# How the nucleation rate of planar interstitial clusters responds to anneal conditions

## Question

A phosphorus-implanted germanium layer is annealed at 450 °C, and its self-interstitials gather into planar clusters. Treat it as a model system with four assumed parameters: supersaturation $S$ = 10, rim coefficient $c$ = 1.2 eV, binding energy to a large cluster $E_b$ = 2.0 eV, and migration energy $E_m$ = 0.6 eV. All numerical results belong to this model.

Predict the sign and size of the change in the steady nucleation rate $J$ for each separate change:

1. The density $N_1$ of free interstitials (monomers) rises by 20 %.
2. The coefficient $c$ falls by 5 %, taken to represent phosphorus bound at the rim.
3. The temperature rises by 5 K at fixed $S$.
4. The temperature rises by 5 K at fixed $N_1$.
5. The capture coefficient $\kappa$ is halved.

## The model and its rate

A cluster of $n$ interstitials has a rim proportional to $\sqrt n$. Its free energy is taken as

$$G(n)=-nD+c\sqrt n,\qquad D=kT\ln S,\qquad S=N_1/N_s .$$

Here $D$ is the net driving energy per interstitial, and $N_s=N_0e^{-E_b/kT}$ is the monomer density in equilibrium with an infinitely large cluster. Clusters gain or lose one interstitial at a time, and $N_1$ is constant in time. The rim captures monomers at the rate $\beta_n=\kappa N_1\sqrt n$, with $\kappa=\kappa_0e^{-E_m/kT}$. The quantities $c$, $E_b$, $E_m$, $N_0$ and $\kappa_0$ do not depend on temperature.

For $S>1$, setting $G'(n)=0$ gives the critical size, the maximum and its curvature:

$$n^*=\left(\frac{c}{2D}\right)^2,\qquad G^*=\frac{c^2}{4D},\qquad G''(n^*)=-\frac{2D^3}{c^2}.$$

Emission follows from detailed balance with the distribution $C_n=N_1e^{-[G(n)-G(1)]/kT}$. Subtracting $G(1)$ makes $C_1=N_1$ and $C_n\propto N_1^n$, as mass action requires. The barrier counted from the monomer is therefore

$$W=G^*-G(1)=\frac{c^2}{4D}-c+D .$$

With actual cluster densities $f_n$, the steady flux from size $n$ to $n+1$ is $J=\beta_nC_n(f_n/C_n-f_{n+1}/C_{n+1})$. Divide by $\beta_nC_n$ and sum, with $f_1=C_1$ and $f_n/C_n\to0$ at large $n$:

$$\frac1J=\sum_{n\ge1}\frac{1}{\beta_nC_n}.$$

Assume that $n^*>1$, that $W\gg kT$, and that the peak of the summand spans several sizes. Expand $G$ to second order about $n^*$, set $\beta_n=\beta^*=\kappa N_1\sqrt{n^*}$, and replace the sum by an integral. The Gaussian integral equals $1/Z$, which defines the Zeldovich factor:

$$J=N_1\beta^*Z\,e^{-W/kT},\qquad Z=\sqrt{\frac{|G''(n^*)|}{2\pi kT}}=\sqrt{\frac{D^3}{\pi c^2kT}}.$$

The coefficient $c$ cancels in the product $\beta^*Z$, so

$$J=\kappa N_1^2\sqrt{\frac{\ln S}{4\pi}}\;e^{-W/kT}.$$

At the starting point, $D$ = 0.143 eV, $n^*$ = 17.5, $G^*$ = 2.51 eV, $W$ = 1.45 eV, $W/kT$ = 23.3 and $Z$ = 0.102.

## Prediction by reasoning

The barrier has the slopes $\partial W/\partial D=-(n^*-1)$ and $\partial W/\partial c=\sqrt{n^*}-1$. Each prediction below extends the initial slope of $\ln J$ over the whole change.

**1. More monomers: the rate rises.** The factor $N_1^2$ contributes 2 to the logarithmic slope, the falling barrier contributes $n^*-1$, and the square root contributes $1/(2\ln S)$:

$$m=\frac{\partial\ln J}{\partial\ln N_1}=n^*+1+\frac{1}{2\ln S}.$$

With $m$ = 18.7, the predicted factor is 30.3.

**2. A cheaper rim: the rate rises.** The rise of $Z$ cancels the fall of $\beta^*$, which leaves the barrier term $\Delta\ln J=-(\sqrt{n^*}-1)\Delta c/kT$. The predicted factor is 21.4.

**3. Hotter at fixed supersaturation: the rate rises.** Capture is faster, $N_1$ grows in proportion to $N_s$, and $W/kT$ falls. Differentiating with $D=kT\ln S$ gives one term for each effect:

$$E_S=kT^2\left(\frac{\partial\ln J}{\partial T}\right)_S=E_m+2E_b+c(\sqrt{n^*}-1).$$

With $E_S$ = 8.42 eV, the predicted factor $\exp(E_S\Delta T/kT^2)$ is 2.54.

**4. Hotter at fixed monomer density: the rate falls.** Case 3 included a rise of $\ln N_1$ by $E_b/kT^2$ per unit temperature. Removing that rise gives

$$E_N=kT^2\left(\frac{\partial\ln J}{\partial T}\right)_{N_1}=E_S-mE_b .$$

Here $mE_b$ exceeds $E_S$, so the loss of supersaturation wins. With $E_N$ = −29.0 eV, the predicted factor is 0.0401.

**5. Slower capture: the rate halves.** The coefficient $\kappa$ multiplies every $\beta_n$ and does not enter $G(n)$.

## Calculation

The last column evaluates the rate formula at the changed conditions. On $Z$ and $J$, the subscript 0 marks the starting point.

| Change | $n^*$ | $Z/Z_0$ | $J/J_0$, predicted | $J/J_0$, calculated |
|---|---|---|---|---|
| 1. More monomers | 15.0 | 1.12 | 30.3 | 23.9 |
| 2. Cheaper rim | 15.8 | 1.05 | 21.4 | 19.3 |
| 3. Hotter, fixed $S$ | 17.2 | 1.01 | 2.54 | 2.52 |
| 4. Hotter, fixed $N_1$ | 21.1 | 0.866 | 0.0401 | 0.0288 |
| 5. Half $\kappa$ | 17.5 | 1 | 1/2 | 1/2 |

Direct summation of $1/(\beta_nC_n)$ over the first 200 sizes reproduces these rates to within one part in a million.

Every predicted sign holds, and in cases 1 to 4 the prediction lies above the calculated rate. In cases 1 and 2 the critical cluster shrinks during the change, so the gain flattens. In case 4 it grows, so the decline steepens.

The Zeldovich factor changes by at most 14 %, while $J$ changes more than tenfold in cases 1, 2 and 4. The sign of the temperature response depends on whether $S$ or $N_1$ is held fixed. Solving $J=J_0$ at the higher temperature shows that the monomer density must rise by 18.7 % to keep the rate unchanged after 5 K of heating.

The plot below shows $J/J_0$ against the temperature change from 450 °C, starting at $S$ = 10 and holding either $S$ or $N_1$ fixed, with $c$, $E_b$ and $E_m$ unchanged. At fixed $S$ the rate rises with temperature and stays close to the straight line predicted from the initial slope. At fixed $N_1$ it falls, and it bends below its predicted line because the critical cluster grows as heating lowers the supersaturation.

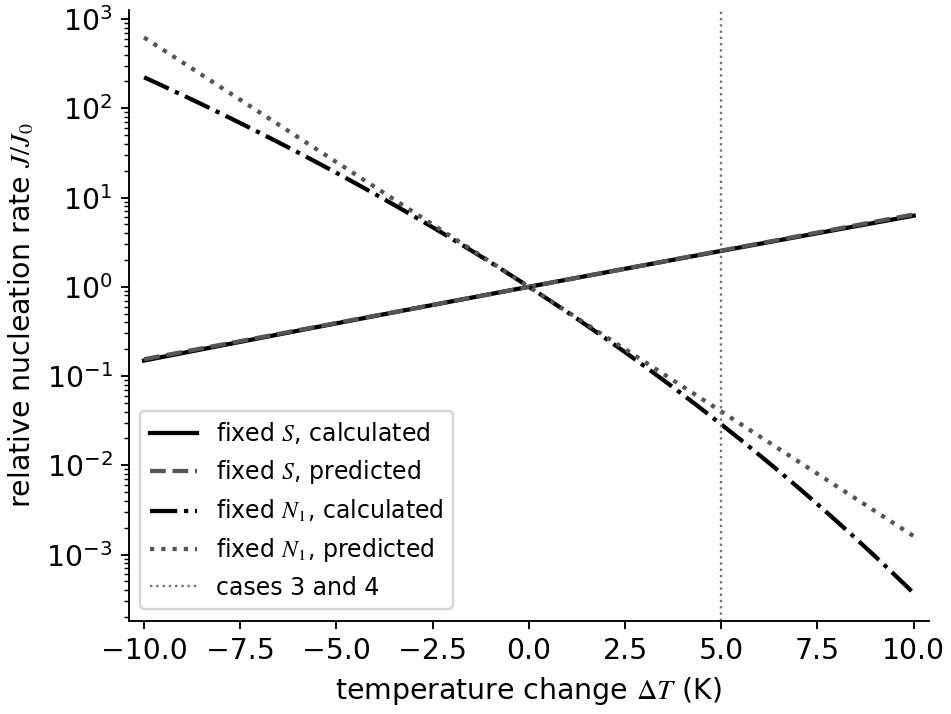

